# Arsenic-pressure exponents of neutral native defects in GaAs

## What I want to show

I take a GaAs crystal at equilibrium with a vapour that contains As$_4$ at partial pressure $p$. For neutral native defects in the dilute limit I derive, at fixed temperature,

$$[V_{\rm As}]\propto p^{-1/4},\qquad [V_{\rm Ga}]\propto p^{1/4},\qquad [{\rm As_{Ga}}]\propto p^{1/2},$$

and I show that the product $[V_{\rm As}][V_{\rm Ga}]$ is a function of temperature alone. I also keep the terms beyond the dilute limit, so that the departure from these exponents comes out of the same calculation.

## Premises and conventions

1. Temperature $T$ and total pressure $P$ are held fixed while $p$ is varied; a carrier gas makes up the difference. "A function of temperature" below means a function of $T$ at this $P$.
2. Crystal and vapour are in full equilibrium, including exchange of Ga and As atoms between them. The vapour is an ideal gas mixture.
3. The crystal has $M$ arsenic sites and $M$ gallium sites. It holds $n_V$ arsenic vacancies, $n_W$ gallium vacancies and $n_A$ arsenic antisites As$_{\rm Ga}$. All other sites are occupied correctly.
4. The defects are neutral, do not interact, and are distributed at random over their sublattices. All four numbers are large compared with one.
5. The number of sites of each sublattice per volume, $N_s$, does not change with $p$.

I write site fractions as $x_V=n_V/M$, $x_W=n_W/M$ and $x_A=n_A/M$. Square brackets denote numbers per volume, so $[V_{\rm As}]=N_sx_V$, and likewise for the other two. Chemical potentials are per atom or per molecule, and all energies of crystal and vapour share one zero.

## The Gibbs energy of the crystal

Let $g_0$ be the Gibbs energy of one Ga–As pair of the perfect crystal. Let $g_V$, $g_W$ and $g_A$ be the changes in Gibbs energy when one defect is made at a given site, with $M$ fixed. The removed atom is taken out of the crystal altogether, and its energy elsewhere is not counted in $g_j$. For the antisite, a Ga atom is taken out and an As atom is put in its place. Vibrational terms and the degeneracy of the defect's internal states are contained in $g_j$. Because the defects do not interact,

$$G=Mg_0+n_Vg_V+n_Wg_W+n_Ag_A-TS. \tag{1}$$

Here $S$ is the entropy of arrangement. The two sublattices are filled independently, so I multiply their numbers of arrangements:

$$S=k_B\ln\left[\frac{M!}{n_V!\,(M-n_V)!}\;\frac{M!}{n_W!\,n_A!\,(M-n_W-n_A)!}\right]. \tag{2}$$

With Stirling's formula $\ln n!\simeq n\ln n-n$ for large $n$, the linear terms cancel within each factor. Differentiation then gives

$$\frac{1}{k_B}\frac{\partial S}{\partial n_V}=\ln\frac{1-x_V}{x_V}, \tag{3}$$

$$\frac{1}{k_B}\frac{\partial S}{\partial n_W}=\ln\frac{1-x_W-x_A}{x_W},\qquad
\frac{1}{k_B}\frac{\partial S}{\partial n_A}=\ln\frac{1-x_W-x_A}{x_A}, \tag{4}$$

$$\frac{1}{k_B}\frac{\partial S}{\partial M}=-\ln(1-x_V)-\ln(1-x_W-x_A). \tag{5}$$

The last derivative is needed because the crystal can grow or shrink: $M$ is a variable of the equilibrium, not a fixed number.

## The conditions of equilibrium

Counting atoms on the sites gives

$$N_{\rm As}=M-n_V+n_A,\qquad N_{\rm Ga}=M-n_W-n_A. \tag{6}$$

Every atom that enters the crystal leaves the vapour. At fixed $T$ and $P$ the total Gibbs energy is a minimum, so its first variation vanishes:

$$\delta G-\mu_{\rm As}\,\delta N_{\rm As}-\mu_{\rm Ga}\,\delta N_{\rm Ga}=0. \tag{7}$$

Here $\mu_{\rm As}$ and $\mu_{\rm Ga}$ are the changes in the Gibbs energy of the vapour per atom added to it. The variations of $n_V$, $n_W$, $n_A$ and $M$ are independent, so I get four conditions:

$$k_BT\ln\frac{1-x_V}{x_V}=g_V+\mu_{\rm As}, \tag{8}$$

$$k_BT\ln\frac{1-x_W-x_A}{x_W}=g_W+\mu_{\rm Ga}, \tag{9}$$

$$k_BT\ln\frac{1-x_W-x_A}{x_A}=g_A+\mu_{\rm Ga}-\mu_{\rm As}, \tag{10}$$

$$\mu_{\rm Ga}+\mu_{\rm As}=g_0+k_BT\ln\left[(1-x_V)(1-x_W-x_A)\right]. \tag{11}$$

Condition (11) ties the two chemical potentials together. I may choose the arsenic potential through the vapour; the gallium potential then follows from coexistence with the solid. This link gives the gallium vacancy a dependence on arsenic pressure, although no arsenic atom is removed or added when the vacancy is made.

## Eliminating gallium

I solve (11) for $\mu_{\rm Ga}$ and form the Boltzmann factor:

$$e^{-\mu_{\rm Ga}/k_BT}=\frac{e^{-(g_0-\mu_{\rm As})/k_BT}}{(1-x_V)(1-x_W-x_A)}. \tag{12}$$

Conditions (9) and (10), solved for $x_W$ and $x_A$, each carry a factor $1-x_W-x_A$ in the numerator. It cancels against the same factor in (12). The three fractions become

$$\frac{x_V}{1-x_V}=e^{-(g_V+\mu_{\rm As})/k_BT}, \tag{13}$$

$$x_W=\frac{e^{-(g_W+g_0-\mu_{\rm As})/k_BT}}{1-x_V},\qquad
x_A=\frac{e^{-(g_A+g_0-2\mu_{\rm As})/k_BT}}{1-x_V}. \tag{14}$$

The antisite carries $2\mu_{\rm As}$. One $\mu_{\rm As}$ comes from the arsenic atom that is put in. The other comes from the gallium atom that is taken out, through the coexistence condition.

## Bringing in the As$_4$ pressure

Adding one As$_4$ molecule to the vapour adds four arsenic atoms, so $4\mu_{\rm As}=\mu_{{\rm As}_4}$. For an ideal gas with standard pressure $p^\circ$,

$$\mu_{\rm As}=\tfrac14\mu^\circ(T)+k_BT\ln u,\qquad u=\left(\frac{p}{p^\circ}\right)^{1/4}, \tag{15}$$

where $\mu^\circ$ is the chemical potential of As$_4$ at $p^\circ$. I collect everything that does not depend on $p$ in three standard Gibbs energies,

$$\Delta G_V=g_V+\tfrac14\mu^\circ,\quad
\Delta G_W=g_W+g_0-\tfrac14\mu^\circ,\quad
\Delta G_A=g_A+g_0-\tfrac12\mu^\circ, \tag{16}$$

and set $K_j=e^{-\Delta G_j/k_BT}$. These constants belong to the reactions

$$\begin{aligned}
{\rm As_{As}}&\rightleftharpoons V_{\rm As}+\tfrac14{\rm As_4},\\
\tfrac14{\rm As_4}&\rightleftharpoons {\rm As_{As}}+V_{\rm Ga},\\
\tfrac12{\rm As_4}&\rightleftharpoons {\rm As_{As}}+{\rm As_{Ga}}.
\end{aligned}$$

In the second reaction an arsenic atom from the vapour extends the crystal by one pair of sites, and the new gallium site stays empty. In the third, a second arsenic atom fills that site.

Insertion of (15) into (13) gives $x_V/(1-x_V)=K_V/u$, hence $1-x_V=u/(u+K_V)$. With this, (13) and (14) become

$$x_V=\frac{K_V}{u+K_V},\qquad x_W=K_W(u+K_V),\qquad x_A=K_Au(u+K_V). \tag{17}$$

This is the complete solution of the model.

## The exponents

I define the local exponent $m_j=d\ln x_j/d\ln p$ at fixed $T$. Since $u\propto p^{1/4}$, I have $m_j=\frac14\,d\ln x_j/d\ln u$. Differentiating (17) gives

$$m_V=-\frac{1-x_V}{4},\qquad m_W=\frac{1-x_V}{4},\qquad m_A=\frac{2-x_V}{4}. \tag{18}$$

In the dilute limit $x_V\to0$ these become $-\frac14$, $\frac14$ and $\frac12$. By premise 5 the concentrations have the same exponents as the site fractions, so

$$[V_{\rm As}]=N_sK_V\left(\frac{p}{p^\circ}\right)^{-1/4},\quad
[V_{\rm Ga}]=N_sK_W\left(\frac{p}{p^\circ}\right)^{1/4},\quad
[{\rm As_{Ga}}]=N_sK_A\left(\frac{p}{p^\circ}\right)^{1/2}. \tag{19}$$

Equation (18) also gives the size of the departure. The exponents of the two vacancies are reduced in magnitude by the fraction $x_V$, and that of the antisite by the fraction $x_V/2$.

## The vacancy product

I multiply the first two fractions in (17). The factor $u+K_V$ cancels:

$$x_Vx_W=K_VK_W=e^{-(g_V+g_W+g_0)/k_BT}. \tag{20}$$

The arsenic standard potential $\mu^\circ$ has dropped out along with the pressure. What remains is the Gibbs energy for taking one atom from each sublattice and using the two atoms to build a new pair of the crystal. No vapour species takes part in the net process. Hence

$$[V_{\rm As}][V_{\rm Ga}]=N_s^2\,e^{-(g_V+g_W+g_0)/k_BT}, \tag{21}$$

a function of temperature alone under the stated premises. The cancellation did not use the dilute limit, so within this lattice model the product is independent of $p$ at any $x_V$ that (17) allows.

A second combination that is free of pressure follows in the dilute limit: $x_Ax_V/x_W=K_AK_V/K_W$. It belongs to an arsenic atom that moves from its own site into a gallium vacancy. It leaves an arsenic vacancy behind and becomes an antisite.

## A counting rule as a check

I now repeat the dilute result for any neutral defect $D$ that adds $\Delta_{\rm As}$ arsenic atoms and $\Delta_{\rm Ga}$ gallium atoms to the crystal at fixed $M$. Its Boltzmann factor contains $g_D-\Delta_{\rm As}\mu_{\rm As}-\Delta_{\rm Ga}\mu_{\rm Ga}$. When all defects are dilute, (11) reduces to $\mu_{\rm Ga}=g_0-\mu_{\rm As}$. The part that depends on arsenic is therefore $-(\Delta_{\rm As}-\Delta_{\rm Ga})\mu_{\rm As}$, and

$$[D]\propto p^{(\Delta_{\rm As}-\Delta_{\rm Ga})/4}. \tag{22}$$

| Defect | $\Delta_{\rm As}$ | $\Delta_{\rm Ga}$ | Exponent |
|---|---|---|---|
| $V_{\rm As}$ | $-1$ | $0$ | $-1/4$ |
| $V_{\rm Ga}$ | $0$ | $-1$ | $1/4$ |
| As$_{\rm Ga}$ | $1$ | $-1$ | $1/2$ |

The rule reproduces all three exponents. Gallium enters it through its atom count alone, so the same steps give the same exponents for another binary arsenide III–As that meets the premises.

## Where neutrality enters

No electron reservoir appears in (7), because making a neutral defect from neutral atoms leaves no electron over. Suppose the defect also has a charge state $q$, in units of the elementary charge. Forming it from the neutral one hands $q$ electrons to the reservoir at the Fermi level $E_F$. With $\varepsilon_q$ the remaining Gibbs energy of this step, the dilute ratio is

$$\frac{[D^q]}{[D^0]}=e^{-(\varepsilon_q+qE_F)/k_BT}. \tag{23}$$

If $\varepsilon_q$ does not depend on $p$, the exponent of the charged state is

$$m_q=m_0-\frac{q}{k_BT}\frac{dE_F}{d\ln p}. \tag{24}$$

The neutral exponent $m_0$ does not contain $E_F$. A charged state shares it when doping holds $E_F$ fixed as $p$ varies.

## The gallium side in a chloride vapour

In the chloride vapour I let gallium be carried by GaCl, with HCl and H$_2$ present. A gallium atom passes from crystal to vapour by

$${\rm Ga(crystal)}+{\rm HCl}\rightleftharpoons{\rm GaCl}+\tfrac12{\rm H_2},$$

so $\mu_{\rm Ga}=\mu_{\rm GaCl}+\frac12\mu_{\rm H_2}-\mu_{\rm HCl}$. For dilute defects (9) then reads

$$[V_{\rm Ga}]=f(T)\,\frac{p_{\rm HCl}}{p_{\rm GaCl}\,p_{\rm H_2}^{1/2}}. \tag{25}$$

This seems to contain no arsenic. But coexistence with the solid, $\mu_{\rm Ga}+\mu_{\rm As}=g_0$, is the equilibrium of

$${\rm GaCl}+\tfrac14{\rm As_4}+\tfrac12{\rm H_2}\rightleftharpoons{\rm GaAs}+{\rm HCl},$$

which requires

$$\frac{p_{\rm HCl}}{p_{\rm GaCl}\,p_{\rm H_2}^{1/2}}=L(T)\,p^{1/4}. \tag{26}$$

Substitution of (26) into (25) returns $[V_{\rm Ga}]\propto p^{1/4}$. The two descriptions agree, and the chloride pressures cannot shift $[V_{\rm Ga}]$ at fixed $T$ and $p$ while equilibrium holds.

If As$_2$ is also present and in equilibrium with As$_4$, then $2\mu_{\rm As}=\mu_{{\rm As}_2}$ for the same $\mu_{\rm As}$. The exponents in the As$_4$ pressure stay as they are. Since $p_{{\rm As}_2}\propto p^{1/2}$ at fixed $T$, the exponents in the As$_2$ pressure are twice as large.

## The pressure of exact stoichiometry

From (6) the excess of arsenic per pair of sites is

$$\delta=\frac{N_{\rm As}-N_{\rm Ga}}{M}=-x_V+x_W+2x_A. \tag{27}$$

In the dilute limit this is $\delta=-K_V/u+K_Wu+2K_Au^2$. Every term increases with $u$, and $\delta$ runs from negative to positive values. It therefore has one zero $u_s$, given by

$$2K_Au_s^3+K_Wu_s^2=K_V,\qquad p_s=p^\circ u_s^4. \tag{28}$$

For $p>p_s$ the crystal is rich in arsenic, for $p<p_s$ it is rich in gallium.

## Numerical illustration: GaAs at the chloride-epitaxy temperature

I take the growth temperature 750 °C. With 0 °C at 273.15 K this is 1023.15 K, so $k_BT$ is 88.2 meV. I raise the As$_4$ pressure from 100 Pa to 1600 Pa, a factor of 16, with $p^\circ$ = 100000 Pa.

The absolute concentrations need parameters of a model. I assume $\Delta G_V$ = 1.8 eV, $\Delta G_W$ = 1.5 eV and $\Delta G_A$ = 1.3 eV at this temperature, and an assumed site density $N_s$ = 2 × 10²² cm$^{-3}$ for each sublattice. The concentrations below are therefore the model's. The ratios follow from the exponents and do not rest on these energies as long as the defects are dilute.

Equation (17), multiplied by $N_s$, gives:

| Concentration (cm$^{-3}$) | at 100 Pa | at 1600 Pa | ratio |
|---|---|---|---|
| $[V_{\rm As}]$ | 1.53 × 10¹⁴ | 7.65 × 10¹³ | 0.500 |
| $[V_{\rm Ga}]$ | 1.45 × 10¹⁴ | 2.91 × 10¹⁴ | 2.00 |
| $[{\rm As_{Ga}}]$ | 2.50 × 10¹⁴ | 9.99 × 10¹⁴ | 4.00 |

The arsenic vacancies are halved, the gallium vacancies doubled and the antisites quadrupled. The vacancy product is 2.22 × 10²⁸ cm$^{-6}$ at the lower pressure and 2.22 × 10²⁸ cm$^{-6}$ at the higher one.

At the lower pressure $x_V$ is 7.65 × 10⁻⁹. By (18) this is the fraction by which the vacancy exponents fall short of $1/4$ in magnitude.

Equation (28) places exact stoichiometry of the model at $p_s$ = 12.1 Pa. Both chosen pressures lie above it, so the model crystal is rich in arsenic at both, and the rise in pressure increases its arsenic excess.

The antisite line climbs twice as steeply as that of the gallium vacancy, while the line of the arsenic vacancy falls as steeply as the latter rises. Plotted are the three concentrations from (17) against the As$_4$ pressure on logarithmic axes, at 750 °C and with the assumed $\Delta G_V$ = 1.8 eV, $\Delta G_W$ = 1.5 eV, $\Delta G_A$ = 1.3 eV and $N_s$ = 2 × 10²² cm$^{-3}$. At the marked pressure $p_s$, $[V_{\rm As}]$ equals $[V_{\rm Ga}]+2[{\rm As_{Ga}}]$, so stoichiometry is exact there although the line of the arsenic vacancy still lies above the other two.

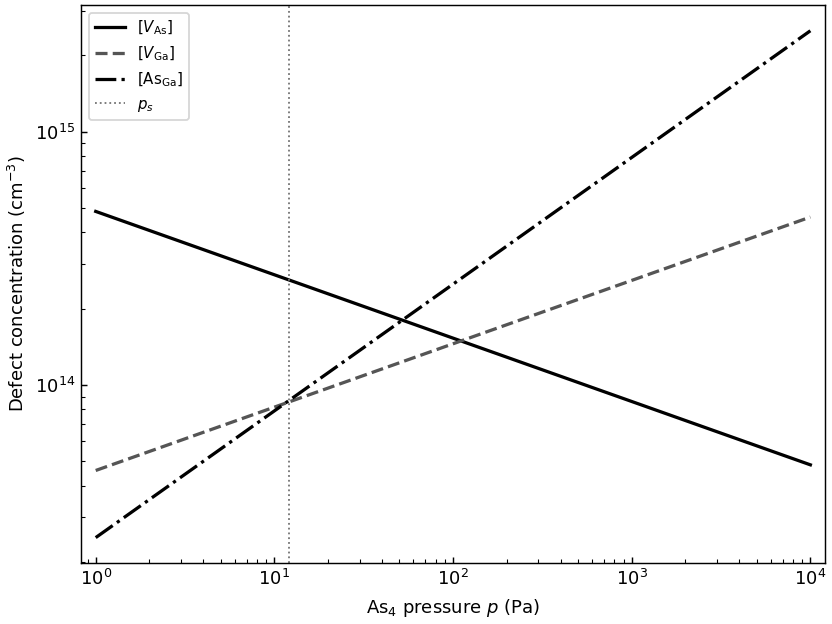

